Student: You say a flat round glass wafer can have two resting shapes when it carries parallel stripes along x on its top face and along y on its bottom face. Both sets are in tension. Where does the opposition come from?

Lecturer: From the lever arms. Take z upward from the mid-plane of a wafer of thickness h and radius R, and let w(x,y) be the upward deflection. Curvatures are second derivatives:

kx = ∂²w/∂x², ky = ∂²w/∂y², kxy = ∂²w/∂x∂y.

A positive curvature is concave upward. The strain along x at height z is εx − z kx, where εx belongs to the mid-plane, and the same holds for y. Tension on the top face, at z = h/2, favours positive kx. Tension on the bottom face, at z = −h/2, favours negative ky.

Student: Before you calculate, which premises are you using?

Lecturer: These:

1. The wafer is isotropic and linearly elastic, with Young's modulus E and Poisson's ratio ν, where 0 < ν < 1/2. It is thin, its slopes are small, and its edge is free. Kirchhoff bending and von Kármán mid-plane strains apply.
2. The stripes are thin and closely spaced. Each set acts as a uniform line force f > 0, a force per unit width, directed along the stripes. The force keeps its value as the wafer bends, and the stripes add no stiffness.
3. No other load acts, gravity included.
4. The curvatures are uniform over the wafer. This is the uniform-curvature model, and stability will mean stability against changes of kx, ky and kxy.

Student: Then write the energy of the stripes.

Lecturer: A constant tension f stores f times the strain, per unit area. The two sets together give

f(εx − h kx/2) + f(εy + h ky/2) = f(εx + εy) − M(kx − ky), with M = fh/2.

The second term drives the two opposite curvatures.

Student: And the first term squeezes the wafer equally in all directions. Couldn't that compression buckle it, quite apart from the moments?

Lecturer: Let us check. Let Nx, Ny, Nxy be the total in-plane forces per unit width, wafer plus stripes. The wafer itself carries Nx − f, Ny − f and Nxy, so Hooke's law reads

εx = [(Nx − f) − ν(Ny − f)]/(Eh),
εy = [(Ny − f) − ν(Nx − f)]/(Eh),
γxy = 2(1+ν)Nxy/(Eh).

The in-plane energy per unit area is

½[(Nx − f)εx + (Ny − f)εy + Nxy γxy] + f(εx + εy).

Insert the strains. The terms linear in f cancel, which leaves

[(Nx + Ny)² − 2(1+ν)(Nx Ny − Nxy²)]/(2Eh) − f²(1−ν)/(Eh).

The last term is a constant. The squeeze therefore shifts the zero of energy and exerts no influence on the shape. In the flat state the compression in the wafer balances the tension in the stripes, and the total force vanishes.

Student: So where does the nonlinearity enter?

Lecturer: Through Gaussian curvature, K = kx ky − kxy². The von Kármán strains are

εx = ∂u/∂x + ½(∂w/∂x)²,
εy = ∂v/∂y + ½(∂w/∂y)²,
γxy = ∂u/∂y + ∂v/∂x + (∂w/∂x)(∂w/∂y).

Eliminating the in-plane displacements u and v gives

∂²εx/∂y² + ∂²εy/∂x² − ∂²γxy/∂x∂y = −K.

For a given w, minimising the energy over u and v gives in-plane equilibrium and a traction-free edge for the total forces. Equilibrium is met by a stress function φ with

Nx = ∂²φ/∂y², Ny = ∂²φ/∂x², Nxy = −∂²φ/∂x∂y.

The uniform strain due to f drops out on differentiation, so

∇⁴φ = −EhK.    (1)

At the free edge the gradient of φ is constant. A linear function can be subtracted from φ without changing the forces, so we may set φ = 0 and ∂φ/∂r = 0 at r = R.

Student: Does that have a closed solution when K is uniform?

Lecturer: Yes:

φ = −(EhK/64)(R² − r²)².

Both edge conditions hold because of the squared factor. Since ∇²r⁴ = 16r² and ∇²r² = 4,

∇²φ = −(EhK/8)(2r² − R²),

and another Laplacian gives −EhK, as (1) requires. The clamped biharmonic problem has one solution, so this is the one.

Student: The stretching energy also contains Nx Ny − Nxy². Do you have to integrate that separately?

Lecturer: It integrates to zero. In terms of φ it equals

∂/∂x[(∂φ/∂x)(∂²φ/∂y²)] − ∂/∂y[(∂φ/∂x)(∂²φ/∂x∂y)],

which is a divergence, and its edge integral vanishes because ∂φ/∂x = 0 at the edge. With Nx + Ny = ∇²φ, the mean stretching energy per unit area is

[1/(πR²)] · [1/(2Eh)] · (EhK/8)² · ∫₀ᴿ (2r² − R²)² 2πr dr.

Put t = r². The integral becomes π∫(2t − R²)² dt from 0 to R², which is πR⁶/3. The result is

sK², with s = EhR⁴/384.    (2)

Student: Now bending. I would like to see why the symmetric saddle is a natural starting point.

Lecturer: Kirchhoff's bending energy per unit area is

(D/2)[(kx + ky)² − 2(1−ν)K], with D = Eh³/[12(1−ν²)].

Change variables to a mean curvature a, a saddle curvature b and a twist c:

kx = a + b, ky = a − b, kxy = c, so K = a² − b² − c².

The driving term is −M(kx − ky) = −2Mb. Omitting constants, the total energy per unit area is

U = D[(1+ν)a² + (1−ν)(b² + c²)] + s(a² − b² − c²)² − 2Mb.    (3)

This is even in a. Replacing a by −a changes (kx, ky) into (−ky, −kx), which is the same shape turned over and rotated by a quarter turn. The state with a = 0 maps onto itself: it is the symmetric saddle.

Student: And what is the "linear" curvature people would quote for it?

Lecturer: Omit the quartic term in (3). The minimum then has a = c = 0 and b = k0, with

k0 = M/[D(1−ν)] = 6(1+ν)f/(Eh²).    (4)

So linear theory predicts +k0 along x and −k0 along y. From here on, k0 is a measure of the load. The curvature the wafer takes has to come from the full energy.

Student: Fine. Find all the stationary points, please, including twisted ones. I don't want a hidden escape route.

Lecturer: Differentiate (3):

∂U/∂a = 2a[D(1+ν) + 2sK] = 0,    (5)
∂U/∂b = 2b[D(1−ν) − 2sK] − 2M = 0,    (6)
∂U/∂c = 2c[D(1−ν) − 2sK] = 0.    (7)

Because M > 0, equation (6) forbids the bracket D(1−ν) − 2sK from being zero. Equation (7) has the same bracket, so c = 0 at each stationary point. Equation (5) then leaves two cases: a = 0, or K = −D(1+ν)/(2s).

Student: Start with the saddle.

Lecturer: With a = c = 0 we have K = −b², and (6) becomes D(1−ν)b + 2sb³ = M. From (2) and the definition of D,

2s/D = (1−ν²)R⁴/(16h²).

Divide by D(1−ν) and use (4):

k0 = b + (1+ν)R⁴b³/(16h²).    (8)

The right side rises strictly with b, so each load has one saddle, and b rises with k0. The cubic term is positive, so b is smaller than k0: stretching resists the saddle.

Student: One equilibrium on that branch doesn't tell me whether it is stable.

Lecturer: For that we need the second derivatives at a = c = 0:

∂²U/∂a² = 2D(1+ν) − 4sb²,
∂²U/∂b² = 2D(1−ν) + 12sb²,
∂²U/∂c² = 2D(1−ν) + 4sb².

The mixed derivatives vanish there, since each contains a factor a or c. The second and third expressions are positive, so neither a change of saddle depth nor a twist destabilises the shape. The first falls as b grows and changes sign at b = kc, where

kc² = D(1+ν)/(2s) = 16h²/[R⁴(1−ν)],

kc = 4h/[R²√(1−ν)].    (9)

Student: So the threshold is a linear curvature of 4h/[R²√(1−ν)]?

Lecturer: No. Equation (9) is the curvature magnitude that the saddle has at the threshold. To get the linear curvature, put b = kc into (8). The cubic term becomes

(1+ν)R⁴kc³/(16h²) = kc(1+ν)/(1−ν).

Hence

k0c = kc[1 + (1+ν)/(1−ν)] = 2kc/(1−ν) = 8h/[R²(1−ν)^(3/2)].    (10)

The two curvatures differ by the factor 2/(1−ν), because stretching has held the saddle back.

Student: What does the wafer gain by leaving the saddle?

Lecturer: Look at K = a² − b². A nonzero a reduces the magnitude of the negative Gaussian curvature and so lowers the stretching energy, at a bending cost D(1+ν)a². To second order in a, the stretching energy falls by 2sb²a². The gain exceeds the cost when b > kc, which is the sign change we found.

Student: Losing stability might still mean running off to something wild. What are the other equilibria?

Lecturer: Take a ≠ 0. Equation (5) fixes the Gaussian curvature at K = −kc², whatever the load. Then −2sK = D(1+ν), the bracket in (6) equals 2D, and

b = M/(2D) = (1−ν)k0/2.

By (10), this is b = λkc with λ = k0/k0c. From a² = b² + K,

a = ±kc√(λ² − 1).

These are two distinct real states for λ > 1 and none for λ < 1. At λ = 1 they merge with the saddle. For the plus sign,

kx = kc[λ + √(λ² − 1)],
ky = −kc[λ − √(λ² − 1)].    (11)

The minus sign gives the partner: the magnitudes change places, with kx still positive and ky still negative.

Student: Are both minima? An equilibrium could be another pass between valleys.

Lecturer: Use K = −kc² in the second derivatives:

∂²U/∂a² = 8sa²,
∂²U/∂b² = 4D + 8sb²,
∂²U/∂a∂b = −8sab,
∂²U/∂c² = 4D.

The derivatives that mix c with a or b vanish at c = 0. The determinant of the a,b block is

8sa²(4D + 8sb²) − 64s²a²b² = 32sDa² > 0.

Its diagonal entries are positive too, and so is the c entry. Both states are therefore stable within the model, and by the symmetry of (3) they have equal energy.

Student: You promised cylinders, but at the threshold (11) gives kx = kc and ky = −kc. That is a saddle.

Lecturer: Correct, and the change is gradual. From (11),

|ky|/kx = [λ − √(λ² − 1)]² = 1/[λ + √(λ² − 1)]².    (12)

The ratio starts at 1 and tends to zero as λ grows. The two states begin as saddles and become nearly cylindrical as the load rises above the threshold. In that limit kx tends to 2λkc = (1−ν)k0 = M/D, which is the curvature of a plate bent by M along x with no curvature along y.

Student: Give me one wafer with numbers, and make the load something I could compute from the stripes.

Lecturer: Take a glass wafer of diameter 100 mm and thickness 100 μm. As a model glass, assume E = 70 GPa and ν = 0.2. The stripes on each face are 1 μm thick and cover a fraction 0.5 of it, with an assumed tensile stress of 200 MPa along their length. The line force is stress times thickness times covered fraction:

f = 100 N/m.

Student: First the threshold.

Lecturer: Equations (9) and (10) give

kc = 0.179 m⁻¹,
k0c = 0.447 m⁻¹.

Solving (4) for the force and inserting (10),

fc = Eh²k0c/[6(1+ν)] = 4Eh³/[3R²(1+ν)(1−ν)^(3/2)] = 43.5 N/m.

The stripes exceed this, with λ = f/fc = 2.30.

Student: So which shapes can I find on the table?

Lecturer: Without gravity, as premised, the first stable state follows from (11):

kx = 0.782 m⁻¹,
ky = −0.0409 m⁻¹.

The radius of curvature along x is 1/kx = 1.28 m. Relative to the centre, the edge at x = ±R rises by kxR²/2 = 0.977 mm, while the edge at y = ±R drops by |ky|R²/2 = 0.0512 mm. The ratio |ky|/kx is 0.0523, less than a tenth, so this state is nearly cylindrical. The largest slope, kxR = 0.0391, is also below a tenth.

Student: And the other state curls along y?

Lecturer: Yes, and downward. It has kx = 0.0409 m⁻¹ and ky = −0.782 m⁻¹. The symmetric saddle at the same load has, from (8), curvatures of magnitude 0.255 m⁻¹. That exceeds kc, so the saddle is unstable, and the model wafer has two stable shapes under one and the same set of stripes.

The splitting of the saddle into the two states of (11) is plotted here as kx against the line force f, for the same wafer with diameter 100 mm, thickness 100 μm, E = 70 GPa and ν = 0.2. Up to fc = 43.5 N/m the three curves coincide, because the symmetric saddle is the only equilibrium. Beyond it the saddle continues as an unstable state between two stable ones: in one kx grows with the load, in the other it falls towards zero.

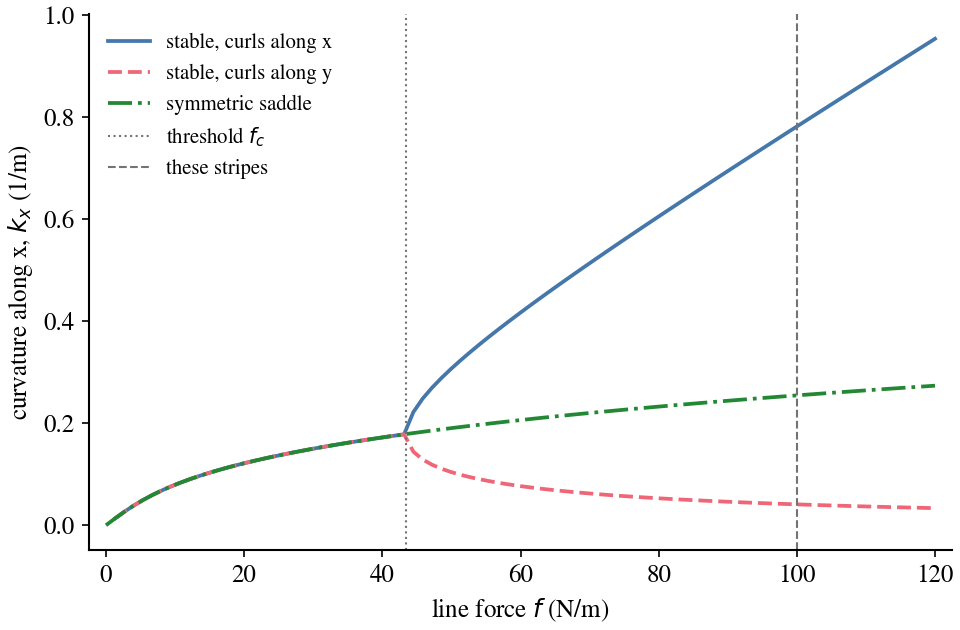

